Rayleigh enrichment of moisture in a liquefied nitrous oxide cylinder

A cylinder of liquefied nitrous oxide delivers gas from its vapour space while the liquid below evaporates to replace it. If water passes into the vapour less readily than N₂O does, the remaining liquid becomes wetter, and so does the gas drawn from it. With vapour holdup neglected, the result derived here is

x = x₀ f^(K−1),  y = K x.

Here x is the mole fraction of water in the liquid, x₀ its starting value, y the mole fraction of water in the delivered gas, f the fraction of the liquid left (in moles), and K = y/x.

1. Premises and conventions

All amounts are in moles and all fractions are mole fractions. L is the amount of liquid, water included, and L₀ is its starting value, so f = L/L₀ runs from 1 downwards. G is the amount of vapour inside the cylinder. D is the total amount of gas delivered since the start.

P1. The contents are N₂O and water. Neither reacts, neither is held on the walls, and the outlet in the vapour space is the one opening.

P2. The temperature is uniform and constant, and it lies below the critical temperature of N₂O. Heat flows in from outside to supply the heat of evaporation.

P3. Withdrawal is slow enough for the liquid to stay well mixed and for liquid and vapour to stay in equilibrium. The gas leaving at any moment has the composition of the vapour space.

P4. Water is a trace component, dissolved as molecules in a single liquid phase. No ice, hydrate or second liquid forms.

P5. The vapour inside the cylinder is left out of the balances: G is set to zero. Section 6 removes this premise.

2. Why K is a constant

Two components in two phases have, by the Gibbs phase rule, 2 − 2 + 2 = 2 degrees of freedom. Premise P2 fixes the temperature and uses one of them. The liquid composition x uses the other, so y is a function of x alone.

This function is zero at x = 0, because a liquid without water is in equilibrium with a vapour without water. For a trace solute dissolved as molecules, Henry's law states that the function starts as a straight line with a finite positive slope. Within the range of x where this line holds,

y = K x, with K constant.  (1)

The total pressure is also a function of x at fixed temperature. In the trace limit it tends to the saturation pressure of pure N₂O, and the molar volumes of the two phases tend to constants. Section 6 uses this fact.

3. The two balances and their solution

Let the liquid change by dL, which is negative during withdrawal. With G = 0, everything that leaves the liquid leaves the cylinder:

dD = −dL.  (2)

The amount of water in the liquid is m = xL. The delivered portion dD carries away the amount y dD of water, so

dm = −y dD = y dL.  (3)

The signs agree: dL is negative, and m falls. Insert (1) and x = m/L:

dm/dL = K m/L.  (4)

To solve (4), differentiate the product m L^(−K):

d(m L^(−K))/dL = L^(−K) (dm/dL − K m/L) = 0.

The bracket vanishes by (4). The product therefore keeps its starting value m₀ L₀^(−K) for as long as liquid remains, which gives

m = m₀ f^K, with m₀ = x₀L₀.  (5)

Division by L = fL₀ turns the amount of water into a mole fraction:

x = m/L = x₀ f^(K−1).  (6)

By (1), the gas delivered at that moment carries

y = K x₀ f^(K−1).  (7)

Equations (5) and (6) describe different quantities. The amount of water in the liquid falls as f^K. The amount of liquid falls as f. For K < 1 and f < 1, f^K is larger than f, so water leaves more slowly than the liquid as a whole and its mole fraction rises.

Three values of K check the result:

- K = 0: no water enters the vapour. Equation (6) gives x = x₀/f, the starting amount of water in a smaller amount of liquid.
- K = 1: vapour and liquid have the same composition. Equation (6) gives x = x₀ throughout.
- K > 1: the exponent is positive. The liquid becomes drier as it evaporates, and the first gas is the wettest.

4. What the user of the gas receives

Starting value. At f = 1 the gas carries y₀ = Kx₀. For K < 1 this is less than the water fraction of the liquid, so a reading on the first gas is not a reading of the liquid. The liquid value follows from it as x₀ = y₀/K.

Mean value. Up to the point f, the amount delivered is D = L₀(1 − f) by (2). The water delivered is m₀ − m = x₀L₀(1 − f^K) by (5). Their ratio is the mean water fraction of all gas delivered so far:

y_mean = x₀ (1 − f^K)/(1 − f).  (8)

As f approaches 0 with K > 0, this mean approaches x₀, because all the water has then left with all the N₂O.

Crossing point. The delivered gas reaches the water fraction of the original liquid when y = x₀. Equation (7) then requires K f^(K−1) = 1, or

f* = K^(1/(1−K)), for K ≠ 1.  (9)

For K < 1 the gas is drier than the original liquid before this point and wetter after it.

Changeover point. Let y_lim be the highest water fraction that the process accepts, with K < 1 and y_lim ≥ Kx₀. Setting y = y_lim in (7) gives f^(1−K) = Kx₀/y_lim, and hence

f_c = (Kx₀/y_lim)^(1/(1−K)).  (10)

The cylinder has to be changed when the liquid fraction has fallen to f_c. The amount f_cL₀ stays behind as the price of the limit.

5. Finding K from the delivered gas

Take the logarithm of (7):

ln y = ln(Kx₀) + (K − 1) ln f.

A plot of ln y against ln f is a straight line of slope K − 1. Two readings y₁ and y₂, taken at liquid fractions f₁ and f₂, therefore give

K = 1 + ln(y₂/y₁)/ln(f₂/f₁).  (11)

Equation (11) contains the ratio of the readings. A constant factor in the calibration of the moisture analyser cancels from K. It does not cancel from x₀ = y₀/K.

6. Removing the neglect of vapour holdup

As liquid evaporates, vapour fills the space it leaves. This vapour has not been delivered, and it contains water. Premise P5 is now dropped, and the others are kept.

Let v_L and v_G be the molar volumes of liquid and vapour, constant by Section 2, and let r = v_L/v_G, which is less than 1. The cylinder volume is fixed:

L v_L + G v_G = constant, so dG = −r dL.  (12)

With g = G₀/L₀ for the starting amount of vapour, integration of (12) gives

G/L₀ = g + r(1 − f).  (13)

The delivered amount is what both phases lose together:

dD = −dL − dG = −(1 − r) dL.  (14)

The water inside the cylinder is xL + KxG. Its change equals minus the water delivered:

d(xL + KxG) = −Kx dD = Kx(1 − r) dL.

Expand the left side with the product rule and use (12) for dG:

(L + KG) dx + x(1 − Kr) dL = Kx(1 − r) dL.

The terms with Kr cancel when the second term is moved to the right:

(L + KG) dx = (K − 1) x dL.  (15)

For G = 0 this is the differential form of (6). Holdup thus enters (15) through the sum L + KG, which exceeds L by the fraction KG/L. A small K weakens the effect of the vapour on x, because the vapour then holds little water.

Divide (15) by L₀ and insert (13). The sum becomes

(L + KG)/L₀ = (1 − Kr) f + K(g + r),

which is linear in f with slope 1 − Kr. For Kr ≠ 1, integration from 1 to f gives

x_h = x₀ { [(1 − Kr) f + K(g + r)] / (1 + Kg) }^((K−1)/(1−Kr)).  (16)

The subscript h marks the result with holdup. Setting g = r = 0 returns (6).

Direction and size of the difference. Write s for the running liquid fraction and γ(s) = g + r(1 − s). For K < 1, subtracting the integrated forms of the two equations gives

ln(x/x_h) = (1 − K) ∫ Kγ(s) / [s(s + Kγ(s))] ds, from s = f to s = 1.

The integrand is not negative, so x_h ≤ x: the simple formula overstates the moisture at a given f. Since γ(s) ≤ g + r and s + Kγ(s) ≥ s, the integrand is at most K(g + r)/s². Therefore

0 ≤ ln(x/x_h) ≤ (1 − K) K (g + r)(1/f − 1).  (17)

The bound grows as f falls. For given K, r and g, it gives a range of f in which the simple formula is sure to meet a chosen tolerance.

7. The scale does not read f

A scale under the cylinder, with the empty weight subtracted, weighs liquid and vapour together. In the trace limit the mass of the water drops out, and the ratio of net weight to starting net weight is

w = (L + G)/(L₀ + G₀) = [(1 − r) f + g + r]/(1 + g).  (18)

Subtracting f gives

w − f = (g + r)(1 − f)/(1 + g).

This is positive for f < 1, so the scale shows a larger fraction than the fraction of liquid left. Solving (18) for f gives the conversion

f = [(1 + g) w − g − r]/(1 − r).  (19)

The factor K, which for K < 1 reduces the holdup term in (15), is absent from (18). The vapour can therefore matter for the weight even where it matters little for the water balance.

8. Illustration: when to change a nitrous oxide cylinder

A model cylinder is held at 253 K and starts with L₀ = 500 mol of liquid containing x₀ = 5 µmol/mol of water. The process accepts gas with up to y_lim = 4 µmol/mol. The vapour–liquid ratio is assumed to be K = 0.2, constant over the compositions reached below. The results are those of this model.

Step 1: first gas. y₀ = Kx₀ = 1 µmol/mol, which is below the limit.

Step 2: changeover point. The exponent in (10) is 1/(1 − K) = 1.25, and

f_c = (y₀/y_lim)^(1/(1−K)) = 0.177.

Step 3: state of the liquid. At this point 88.4 mol of liquid remains. Its water fraction is x = y_lim/K = 20 µmol/mol, which is 4 times the starting value. By (5), the liquid still holds the share f_c^K = 70.7 % of the original water, in 17.7 % of the original liquid.

Step 4: gas delivered. With holdup neglected, 412 mol has been delivered. Its mean water fraction by (8) is 1.78 µmol/mol. The mean is below the limit although the last gas is at the limit, so an average over the cylinder's life does not show that the limit has been reached.

Read from right to left, the water fraction of the delivered gas rises slowly at first and then steeply, and it meets the limit at f_c while the mean is still far below it. The curves show (7) and (8) against the liquid fraction f for K = 0.2 and x₀ = 5 µmol/mol, with holdup neglected.

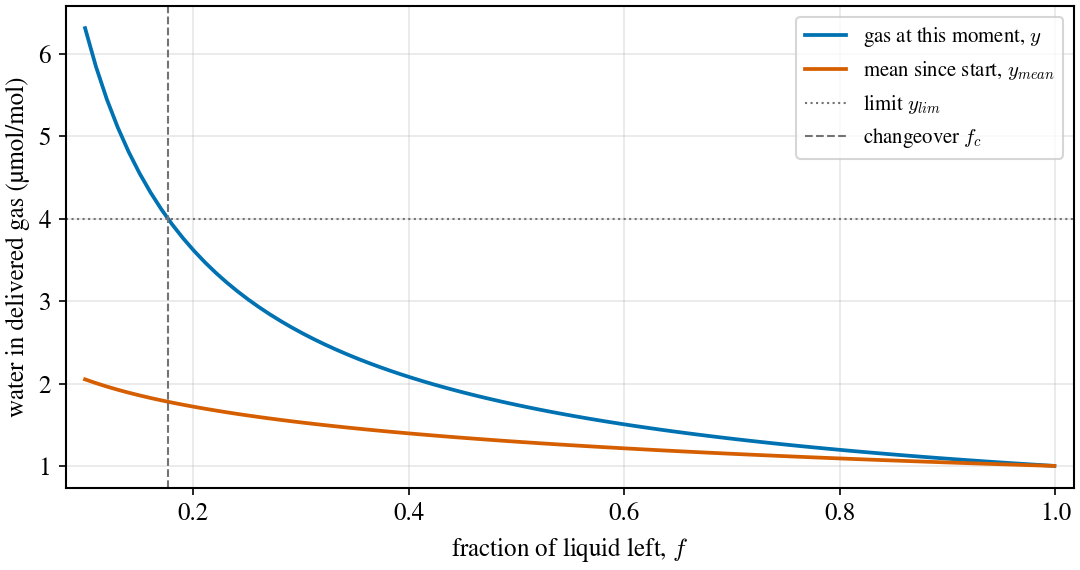

Step 5: test of the neglect. Take an assumed molar volume ratio r = 0.05 and a starting vapour volume of 0.25 times the liquid volume. Since G₀/L₀ equals the volume ratio times r, g = 0.0125. Equation (16) then gives y = Kx_h = 3.88 µmol/mol at f_c, compared with 4 µmol/mol from the simple formula. The simple formula is high by 3.2 %, and it calls for the change slightly early. By (14), the delivered amount becomes 391 mol.

Step 6: scale reading. By (18), the liquid fraction f_c corresponds to a net weight fraction w = 0.228. If the operator instead waits until the scale shows w = 0.177, equation (19) gives a liquid fraction of 0.123, and (16) gives delivered gas with 5.09 µmol/mol of water. This exceeds the limit.

Changing the cylinder in this model when its net weight has fallen to 22.8 % of the starting net weight keeps the delivered gas within the limit.